# Appendix: Reciprocity failure in water-assisted ligand removal

## 1. Reaction, model and conventions

The water half-cycle on a zirconia surface covered with dimethylamide ligands has the net reaction

$$
\mathrm{Zr{-}N(CH_3)_2 + H_2O \longrightarrow Zr{-}OH + HN(CH_3)_2}.
$$

Two parallel paths are considered. In the direct path, a water molecule adsorbed beside the ligand gives a proton to the nitrogen atom. In the relay path, this donor molecule gives its proton to a second adsorbed water molecule, which passes one of its own protons to the nitrogen. The second molecule remains water, so both paths have the same net reaction.

The model rests on these premises:

- All ligands are equivalent and react independently and irreversibly.
- Each ligand has its own donor site and relay site. Each site holds at most one water molecule.
- The two sites fill independently, with the same adsorption constant $K$.
- Adsorption and desorption are so fast compared with ligand removal that the sites stay in equilibrium with the gas.
- The water partial pressure $p$ at the surface is constant during the dose.

A ligand whose donor site is filled reacts by the direct path at rate $r_1$, whether or not the relay site is filled. If both sites are filled, the relay path adds a rate $r_2$. With $\theta$ the probability that a given site is filled, the mean removal rate per remaining ligand is

$$
s=r_1\theta+r_2\theta^2 .
$$

Let $f$ be the fraction of ligands left after a time $t$, and let $E=pt$ be the exposure needed to reach that fraction. Reciprocity means that $E$ at fixed $f$ does not depend on $p$. The abbreviations used below are

$$
\Lambda=\ln\frac1f,\qquad k_1=r_1K,\qquad k_2=r_2K^2,\qquad \beta=\frac{r_2}{r_1}=\frac{k_2}{k_1K}.
$$

The conditions are 150 °C, a water pressure of 50 Pa (0.5 mbar) and a target fraction $f$ = 0.01. The kinetic parameters at this temperature are assumed: $K$ = 0.1 Pa⁻¹, $r_1$ = 0.5 s⁻¹ and $r_2$ = 25 s⁻¹. They give $k_1$ = 0.0500 Pa⁻¹ s⁻¹, $k_2$ = 0.250 Pa⁻² s⁻¹ and $\beta$ = 50. All numerical results below belong to this model.

## 2. A wrong attempt

**This derivation is wrong. Its answer must not be used.**

The occupancy of a site is proportional to pressure,

$$
\theta=Kp. \tag{W1}
$$

The removal rate per ligand is therefore

$$
s_{\mathrm w}=k_1p+k_2p^2. \tag{W2}
$$

At constant pressure the number $n$ of remaining ligands obeys $dn/dt=-s_{\mathrm w}n$, so that $f=e^{-s_{\mathrm w}t}$. The required time and exposure are

$$
t_{\mathrm w}=\frac{\Lambda}{k_1p+k_2p^2},\qquad
E_{\mathrm w}=pt_{\mathrm w}=\frac{\Lambda}{k_1+k_2p}. \tag{W3}
$$

The exposure falls to half its low-pressure value $E_0=\Lambda/k_1$ at $p=k_1/k_2$, which is 0.200 Pa. At 50 Pa, equation (W3) gives an exposure of 0.367 Pa s and a dose time of 7.34 ms.

Doubling the pressure would multiply the exposure by 0.501. The attempt concludes that the dose can be completed in 7.34 ms, and that a further rise in pressure lowers the required exposure.

## 3. The symptom

The model sets a ceiling on the removal rate that does not depend on the adsorption isotherm. The probability that the donor site is filled cannot exceed one, and neither can the probability that both sites are filled. Hence

$$
s\le r_1+r_2,\qquad t\ge\frac{\Lambda}{r_1+r_2}.
$$

For the assumed parameters the ceiling is 25.5 s⁻¹, and the shortest possible dose time is 181 ms. The attempt uses a rate of 628 s⁻¹ and obtains a time of 7.34 ms. Both values violate the bounds.

The form of (W2) shows the same defect without numbers. It lets $s_{\mathrm w}$ grow without limit as $p$ rises, although a ligand with both sites filled has no further site to fill.

## 4. The faulty line

The faulty line is (W1). At 50 Pa it assigns an occupancy of 5 to a site that holds at most one molecule. Squaring this value gives 25 for the probability that both sites are filled.

The linear relation is the limit of the Langmuir isotherm for $Kp\ll1$. The attempt carries it, and with it the $p^2$ term, to a pressure at which $Kp>1$. The integration that leads from (W2) to (W3) is sound: equation (W3) follows from (W2), and it inherits the condition $Kp\ll1$.

## 5. The mended derivation

### Occupancy and rate

Let $k_{\mathrm a}p$ be the adsorption rate on an empty site and $k_{\mathrm d}$ the desorption rate from a filled one. Equilibrium requires $k_{\mathrm a}p(1-\theta)=k_{\mathrm d}\theta$. With $K=k_{\mathrm a}/k_{\mathrm d}$ this gives

$$
\theta=\frac{Kp}{1+Kp}.
$$

The rate per remaining ligand becomes

$$
s=\frac{k_1p}{1+Kp}+\frac{k_2p^2}{(1+Kp)^2}. \tag{1}
$$

A count of the four site states confirms this expression. With $u=Kp$, the statistical weights are $1$ for both sites empty, $u$ for the donor site alone filled, $u$ for the relay site alone filled, and $u^2$ for both filled. The reaction rates in these states are $0$, $r_1$, $0$ and $r_1+r_2$. The weighted mean is

$$
s=\frac{r_1u+(r_1+r_2)u^2}{(1+u)^2}
=r_1\frac{u}{1+u}+r_2\left(\frac{u}{1+u}\right)^2 .
$$

Expansion of (1) to second order in pressure gives

$$
s=k_1p+(k_2-Kk_1)p^2+O(p^3).
$$

The quadratic coefficient thus contains the relay path and the first sign of saturation in the direct path. It equals $k_2$ in the limit $\beta\to\infty$, in the sense that its ratio to $k_2$ is $1-1/\beta$.

### Exposure

Since $p$ is constant, $s$ is constant too, and $dn/dt=-sn$ gives $t=\Lambda/s$. The exposure is

$$
E=\frac{\Lambda\,(1+Kp)^2}{k_1(1+Kp)+k_2p}. \tag{2}
$$

Division by $E_0=\Lambda/k_1$ gives the reduced form

$$
\frac{E}{E_0}=\frac{(1+u)^2}{1+(1+\beta)u},\qquad u=Kp. \tag{3}
$$

### The low-pressure law and its range

Let $x=k_2p/k_1=\beta u$ measure the relay path against the direct path in the dilute regime. If $\beta\to\infty$ at fixed $x$, then $u=x/\beta\to0$, and (3) becomes

$$
\frac{E}{E_0}\to\frac{1}{1+x}=\frac{k_1}{k_1+k_2p}.
$$

This is the law $E=\Lambda/(k_1+k_2p)$, with half the low-pressure exposure at $p=k_1/k_2$. It requires sparsely filled sites even where the relay path matches the direct path, hence $\beta\gg1$.

For finite $\beta$, equation (3) gives at $p=k_1/k_2$

$$
\frac{E}{E_0}=\frac{(\beta+1)^2}{\beta(2\beta+1)},
$$

which is 0.515 in the present model. The condition $E=E_0/2$ reads $2u^2+(3-\beta)u+1=0$. Its smaller root is

$$
u_{1/2}=\frac{\beta-3-\sqrt{(\beta-3)^2-8}}{4}.
$$

The corresponding pressure is 0.213 Pa. Positive real roots exist only for $\beta\ge3+2\sqrt2$. Below this threshold the exposure cannot be halved by raising the pressure.

### The minimum and the reversal

The logarithmic derivative of (3) is

$$
\frac{d}{du}\ln\frac{E}{E_0}
=\frac{2}{1+u}-\frac{1+\beta}{1+(1+\beta)u}
=\frac{(1+\beta)u-(\beta-1)}{(1+u)\,[1+(1+\beta)u]}.
$$

For $\beta\le1$ it is positive at every $u>0$, so the exposure rises with pressure throughout. For $\beta>1$ the exposure first falls and then rises. The minimum lies at

$$
u_*=\frac{\beta-1}{\beta+1},\qquad
\frac{E_*}{E_0}=\frac{4\beta}{(\beta+1)^2}. \tag{4}
$$

Since $u_*<1$, the turning point comes before $Kp$ reaches one. Setting (3) equal to one gives $u(u+1-\beta)=0$, so the exposure returns to its low-pressure value at $u=\beta-1$.

At high pressure $s\to r_1+r_2$. The dose time then tends to the constant $\Lambda/(r_1+r_2)$, and the exposure grows in proportion to $p$. Reciprocity therefore fails in two opposite ways when $\beta>1$: the relay path lowers the exposure below $u_*$, and site saturation raises it above $u_*$.

## 6. Size of the error at the stated dose

At 150 °C and 50 Pa, the mended occupancy is 0.833. The removal rate is 17.8 s⁻¹, which lies below the ceiling. The dose time is 259 ms and the exposure is 13.0 Pa s.

The ratio of the correct exposure to the wrong one is

$$
\frac{E}{E_{\mathrm w}}=\frac{s_{\mathrm w}}{s}
=\frac{(1+u)^2(1+\beta u)}{1+(1+\beta)u}. \tag{5}
$$

Here it equals 35.3. The wrong attempt overstates the direct rate by the factor $1+u$ and the relay rate by $(1+u)^2$. The total error must lie between these factors, which are 6 and 36.

If the dose were stopped after the time $t_{\mathrm w}$, the remaining fraction would be

$$
e^{-st_{\mathrm w}}=f^{\,s/s_{\mathrm w}},
$$

which is 0.878, instead of the intended 0.01.

The next table compares the two reduced exposures. Its rows are the pressure $k_1/k_2$, the pressure of the minimum, the stated pressure and twice the stated pressure.

| $p$ / Pa | $E_{\mathrm w}/E_0$, wrong | $E/E_0$, mended |
|---:|---:|---:|
| 0.200 | 0.500 | 0.515 |
| 9.61 | 0.0204 | 0.0769 |
| 50 | 0.00398 | 0.141 |
| 100 | 0.00200 | 0.237 |

The predicted trend is wrong as well. The stated pressure lies above the minimum at 9.61 Pa. Doubling it multiplies the correct exposure by 1.68, whereas the attempt predicted a factor of 0.501. The dose time still falls, by a factor of 0.842, but this reduction is too small to offset the doubled pressure.

The reduced exposure, $E/E_0$ for the mended result and $E_{\mathrm w}/E_0$ for the wrong one, is plotted against the water pressure at fixed $K$ = 0.1 Pa⁻¹, $r_1$ = 0.5 s⁻¹ and $r_2$ = 25 s⁻¹. The two curves nearly coincide at low pressure, but the mended one passes through its minimum at 9.61 Pa and then rises, while the wrong one keeps falling. The stated pressure of 50 Pa lies on the rising branch.

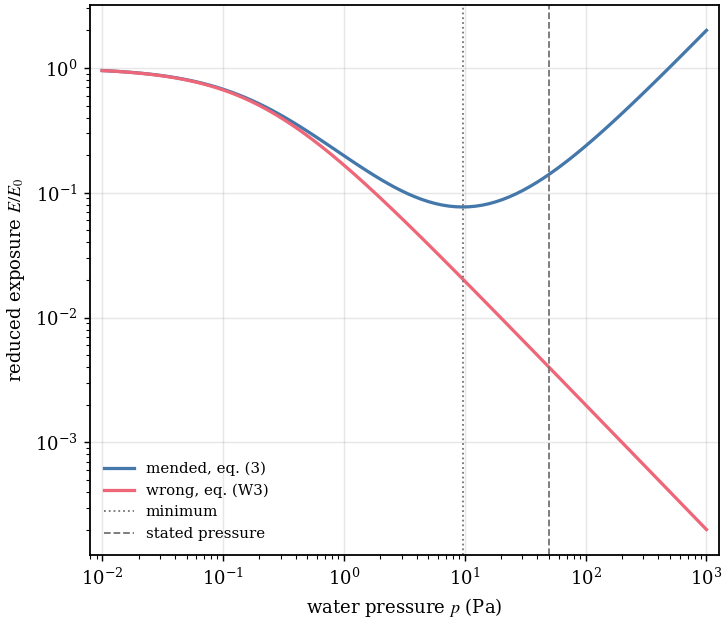

For the assumed parameters, the mended result at the stated pressure is thus a dose of 259 ms and an exposure of 13.0 Pa s, which increases if the pressure is raised.